**Thermodynamic factor for simultaneous growth and etching**

A silicon surface in a gas of SiCl2, H2 and HCl gains atoms by reduction of SiCl2 and loses atoms by attack of HCl. The two processes are the forward and reverse directions of one reaction,

SiCl2 + H2 ⇌ Si(s) + 2 HCl.  (1)

The net rate follows from the forward rate and one thermodynamic ratio. The derivation below obtains that ratio from an explicit surface mechanism and locates the change from growth to etching.

**1. Premises and conventions**

(a) The gas is ideal. Each partial pressure P_i refers to the gas at the surface and is written as p_i = P_i/p°, with p° = 1 atm. All equilibrium constants are therefore dimensionless.

(b) The solid is pure, unstrained bulk silicon with activity 1. The temperature is uniform and constant.

(c) The surface has a fixed number of equivalent sites. A vacant site is written *, and θ_j is the fraction of sites in state j. Adsorbates are randomly distributed and do not interact, so elementary rates obey mass action with rate constants that do not depend on coverage.

(d) Silicon is exchanged with the gas through these elementary steps:

Step 1: SiCl2 + * ⇌ SiCl2*
Step 2: H2 + 2* ⇌ 2 H*
Step 3: SiCl2* + H* ⇌ SiCl* + HCl + *
Step 4: SiCl* + H* ⇌ Si(s) + HCl + 2*

In step 4 the silicon atom joins the crystal and itself presents a vacant site, which replaces the one that SiCl* occupied. The number of sites is thus conserved.

(e) Chlorine also blocks sites through a side step:

Step 5: HCl + 2* ⇌ H* + Cl*

(f) The surface is in a steady state. Step 3 is rate-limiting: the forward and reverse rates of steps 1, 2 and 4 are so large compared with their difference that the ratio of reverse to forward rate is set to 1 for each of them.

Rates are counted in events per site and per unit time. For step i, r_i⁺ is the forward rate, r_i⁻ the reverse rate and r_i = r_i⁺ − r_i⁻ the net rate. The net growth rate R is the number of silicon atoms added per site and per unit time. Positive R means growth and negative R means etching.

Adding steps 1 to 4, each taken once, gives on the left SiCl2 + H2 + 3* + SiCl2* + 2 H* + SiCl*, and on the right Si(s) + 2 HCl + 3* + SiCl2* + 2 H* + SiCl*. The surface species cancel and reaction (1) remains. Each step is crossed once per silicon atom.

The steady state confirms this count. Constant coverage of Cl* requires r_5 = 0. Constant coverage of SiCl2* requires r_1 = r_3, and that of SiCl* requires r_3 = r_4. Constant coverage of H* requires 2r_2 + r_5 = r_3 + r_4, hence r_2 = r_3. Since step 4 adds the atom to the crystal,

R = r_1 = r_2 = r_3 = r_4.  (2)

**2. Detailed balance and the overall equilibrium constant**

Let k_i and k_−i be the forward and reverse rate constants of step i. At complete equilibrium, detailed balance makes the forward and reverse rates of every elementary step equal. For step 3 this reads

k_3 θ_SiCl2 θ_H = k_−3 θ_SiCl p_HCl θ_*  (at equilibrium).

Therefore k_3/k_−3 equals the equilibrium value of θ_SiCl p_HCl θ_*/(θ_SiCl2 θ_H), which is the equilibrium constant K_3. By premise (c) the rate constants do not depend on composition, so k_3/k_−3 = K_3 holds away from equilibrium too. The same argument applies to the other steps. The ratios ρ_i = r_i⁻/r_i⁺ are then

ρ_1 = θ_SiCl2/(K_1 p_SiCl2 θ_*)
ρ_2 = θ_H²/(K_2 p_H2 θ_*²)
ρ_3 = θ_SiCl p_HCl θ_*/(K_3 θ_SiCl2 θ_H)
ρ_4 = p_HCl θ_*²/(K_4 θ_SiCl θ_H).  (3)

Multiply the four ratios. The numerator contains θ_SiCl2 θ_H² θ_SiCl θ_*³ p_HCl². The denominator contains the same product of coverages, multiplied by K_1K_2K_3K_4 p_SiCl2 p_H2. All coverages cancel:

ρ_1ρ_2ρ_3ρ_4 = p_HCl²/(K_1K_2K_3K_4 p_SiCl2 p_H2).  (4)

At complete equilibrium every ρ_i is 1. The equilibrium constant of reaction (1),

K = [p_HCl²/(p_SiCl2 p_H2)] at equilibrium with Si(s),  (5)

is therefore K = K_1K_2K_3K_4. Define for any gas composition

β = p_HCl²/(K p_SiCl2 p_H2) = P_HCl²/(K P_SiCl2 P_H2).  (6)

The two forms agree because p° enters twice in the numerator and twice in the denominator. Equation (4) becomes

ρ_1ρ_2ρ_3ρ_4 = β.  (7)

**3. The net rate**

By premise (f), ρ_1 = ρ_2 = ρ_4 = 1. Equation (7) then leaves ρ_3 = β. The whole departure from equilibrium is carried by the limiting step. With R = r_3 = r_3⁺(1 − ρ_3) and R_f = r_3⁺,

R = R_f [1 − P_HCl²/(K P_SiCl2 P_H2)].  (8)

This is the thermodynamic factor. Its derivation did not need the value of any coverage.

The forward rate does depend on coverages. Setting ρ_1, ρ_2 and ρ_4 equal to 1 in (3) gives

θ_SiCl2 = K_1 p_SiCl2 θ_*
θ_H = s θ_*, with s = √(K_2 p_H2)
θ_SiCl = p_HCl θ_*/(K_4 s).  (9)

The steady state makes r_5 = 0, so the side step is balanced: θ_H θ_Cl = K_5 p_HCl θ_*². Division by θ_H gives

θ_Cl = K_5 p_HCl θ_*/s.  (10)

The five site fractions add up to 1. Hence

θ_* = 1/[1 + K_1 p_SiCl2 + s + p_HCl/(K_4 s) + K_5 p_HCl/s],  (11)

R_f = k_3 θ_SiCl2 θ_H = k_3 K_1 p_SiCl2 s θ_*².  (12)

Hydrogen chloride thus acts in two ways. It raises β, which is the thermodynamic effect, and it lowers θ_* in (11), which is site blocking. The second effect multiplies the forward and reverse rates by the same factor θ_*².

The reverse rate R_r = βR_f shows this directly. Insert (6) and (12), and use s = √(K_2 p_H2):

R_r = k_3 K_1 √K_2 p_HCl² θ_*²/(K √p_H2).  (13)

The SiCl2 pressure has cancelled, except inside θ_*. As p_SiCl2 tends to zero at fixed positive p_HCl and p_H2, R_f tends to zero while R_r keeps a positive limit. The surface is then etched at the rate R_r. In this limit R = R_f − R_r is the convenient form, since β in (8) diverges while R_f vanishes.

**4. The change from growth to etching**

For positive, finite pressures and constants, the bracket in (11) is finite, so θ_* > 0 and R_f > 0. The sign of R in (8) is then the sign of 1 − β. Growth occurs for β < 1 and etching for β > 1. The change occurs at

P_HCl = √(K P_SiCl2 P_H2).  (14)

None of the constants that describe blocking enters separately. A change of K_5, for example, changes the rate on both sides of the threshold but leaves (14) unchanged at given gas pressures.

The threshold does not even require a rate-limiting step. Drop premise (f) and keep the steady state. By (2), every step has the net rate R = r_i⁺(1 − ρ_i), with r_i⁺ > 0. If R > 0, each of the four ratios is below 1, and by (7) β < 1. If R < 0, each ratio exceeds 1 and β > 1. If R = 0, each ratio equals 1 and β = 1. These three cases exclude one another and cover all possibilities, so the sign of R is the sign of 1 − β for any relative speeds of the four steps. Premise (f) is needed for the form of (8), not for its zero.

The slope at the threshold follows from (8). Let P* be the HCl pressure in (14), and vary P_HCl at fixed P_SiCl2 and P_H2. Then

dR/dP_HCl = (1 − β) dR_f/dP_HCl − R_f dβ/dP_HCl.

At P* the first term vanishes, whatever the dependence of R_f on blocking. Since β = (P_HCl/P*)², the derivative of β at P* is 2/P*. Therefore

dR/dP_HCl = −2R_f(P*)/P*  at P_HCl = P*.  (15)

Blocking sets how steeply the rate passes through zero, through R_f(P*), but not where it does so.

**5. Why the count of crossings matters**

The power of β in (8) comes from the single crossing of the limiting step. A different mechanism for the same reaction (1) shows this:

Step a: SiCl2 + 2* ⇌ Si(s) + 2 Cl*
Step b: H2 + 2* ⇌ 2 H*
Step c: H* + Cl* ⇌ HCl + 2*, crossed twice per Si atom

The reverse-to-forward ratios are

ρ_a = θ_Cl²/(K_a p_SiCl2 θ_*²)
ρ_b = θ_H²/(K_b p_H2 θ_*²)
ρ_c = p_HCl θ_*²/(K_c θ_H θ_Cl).

In the product ρ_aρ_bρ_c² the coverages cancel, and K = K_aK_bK_c². Hence ρ_aρ_bρ_c² = β. If step c is limiting and steps a and b are quasi-equilibrated, then ρ_c = √β. The chlorine balance gives r_c = 2R, so

R = (r_c⁺/2)(1 − √β).  (16)

The zero is again at β = 1, but the approach to it differs from (8). The factor 1 − β belongs to a limiting step crossed once per silicon atom.

**6. Trichlorosilane as the source**

For a SiHCl3/H2 feed, add the premise that the gas at the surface is equilibrated with respect to

SiHCl3 ⇌ SiCl2 + HCl,  K_g = p_SiCl2 p_HCl/p_SiHCl3.  (17)

The SiCl2 pressure now depends on the HCl pressure. Substituting p_SiCl2 = K_g p_SiHCl3/p_HCl in (6) gives

β = p_HCl³/(K K_g p_SiHCl3 p_H2).  (18)

The threshold expressed through the remaining SiHCl3 is p_HCl³ = K K_g p_SiHCl3 p_H2. It describes the same gas compositions as (14). When HCl is added to the feed, (14) must be evaluated with the SiCl2 pressure that exists after the addition.

Take one mole of feed with mole fractions y of SiHCl3, z of added HCl and 1 − y − z of H2. Let ξ moles of SiHCl3 dissociate. The amounts become y − ξ of SiHCl3, ξ of SiCl2, z + ξ of HCl and 1 − y − z of H2, with total 1 + ξ. At total pressure P, each p_i is the corresponding amount times (P/p°)/(1 + ξ). Equation (17) becomes

K_g = (P/p°) ξ(z + ξ)/[(y − ξ)(1 + ξ)].

With κ = K_g p°/P, multiplying out gives

(1 + κ)ξ² + [z + κ(1 − y)]ξ − κy = 0.  (19)

The product of the two roots is negative, so one root is positive:

ξ = {−b + √[b² + 4(1 + κ)κy]}/[2(1 + κ)],  b = z + κ(1 − y).  (20)

At ξ = y the left side of (19) equals y² + zy, which is positive. The positive root therefore lies between 0 and y, as the amounts require. In β the factors (P/p°)/(1 + ξ) cancel:

β = (z + ξ)²/[K ξ(1 − y − z)].  (21)

**7. Numerical illustration: SiHCl3/H2 at 1100 °C and 1 atm**

Consider a model system with a feed containing a mole fraction y = 0.01 of SiHCl3. The temperature is T = 1373.15 K. The gas contains no silicon species besides SiHCl3 and SiCl2, and its composition at the surface is that of (20), without depletion by deposition.

The standard reaction Gibbs energies per formula unit at this temperature are assumed to be 0.08 eV for reaction (1) and 0.25 eV for reaction (17). With k_B the Boltzmann constant, K = exp(−ΔG°/k_BT) gives K = 0.509, and the same relation gives K_g = 0.121.

The assumed surface constants are K_1 = 10, K_2 = 0.05, K_4 = 5, K_5 = 2 and k_3 = 10⁴ s⁻¹. The relation K = K_1K_2K_3K_4 then fixes K_3 = 0.203. Growth by one atom per site is assumed to add a thickness d = 0.14 nm, so the growth speed is v = Rd and its forward part is v_f = R_f d.

First take the feed without added HCl. Equation (20) gives ξ = 0.00929. The partial pressures are P_SiCl2 = 0.00921 atm, P_HCl = 0.00921 atm and P_H2 = 0.981 atm. Equation (21) gives β = 0.0185. From (11), θ_* = 0.712, and from (12) and (8), v = 14.2 nm/s.

Repeating the calculation with HCl in the feed gives the following values; negative v denotes etching.

| z | P_HCl (atm) | β | θ_* | v_f (nm/s) | v (nm/s) |
|---|---|---|---|---|---|
| 0 | 0.00921 | 0.0185 | 0.712 | 14.5 | 14.2 |
| 0.02 | 0.0279 | 0.197 | 0.633 | 9.92 | 7.96 |
| 0.04 | 0.0469 | 0.640 | 0.567 | 6.99 | 2.52 |
| 0.08 | 0.0854 | 2.72 | 0.464 | 3.74 | −6.42 |

The first three feeds give growth and the fourth gives etching. Solving β = 1 with (20) and (21) places the change at an added mole fraction z = 0.0502. At the surface this corresponds to P_SiCl2 = 0.00676 atm, P_H2 = 0.933 atm and

P_HCl = √(K P_SiCl2 P_H2) = 0.0567 atm.

There the net speed is zero while deposition and removal each continue at v_f = 5.91 nm/s. These values belong to the model with its assumed constants. The threshold depends on K, K_g and the feed, whereas the speeds also depend on k_3, d and the surface constants.

The net speed v without site blocking by Cl* (K_5 = 0) is compared with that for K_5 = 2 and K_5 = 10 as the added mole fraction z varies, at y = 0.01, 1100 °C and 1 atm, with the other assumed constants unchanged. All three curves pass through zero at the same z = 0.0502. A larger K_5 slows both growth and etching and makes the crossing less steep.

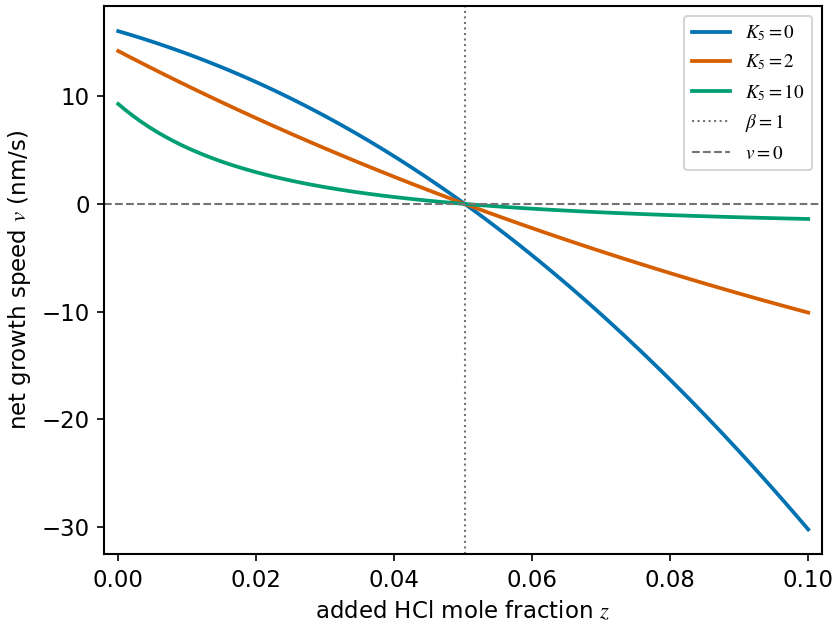

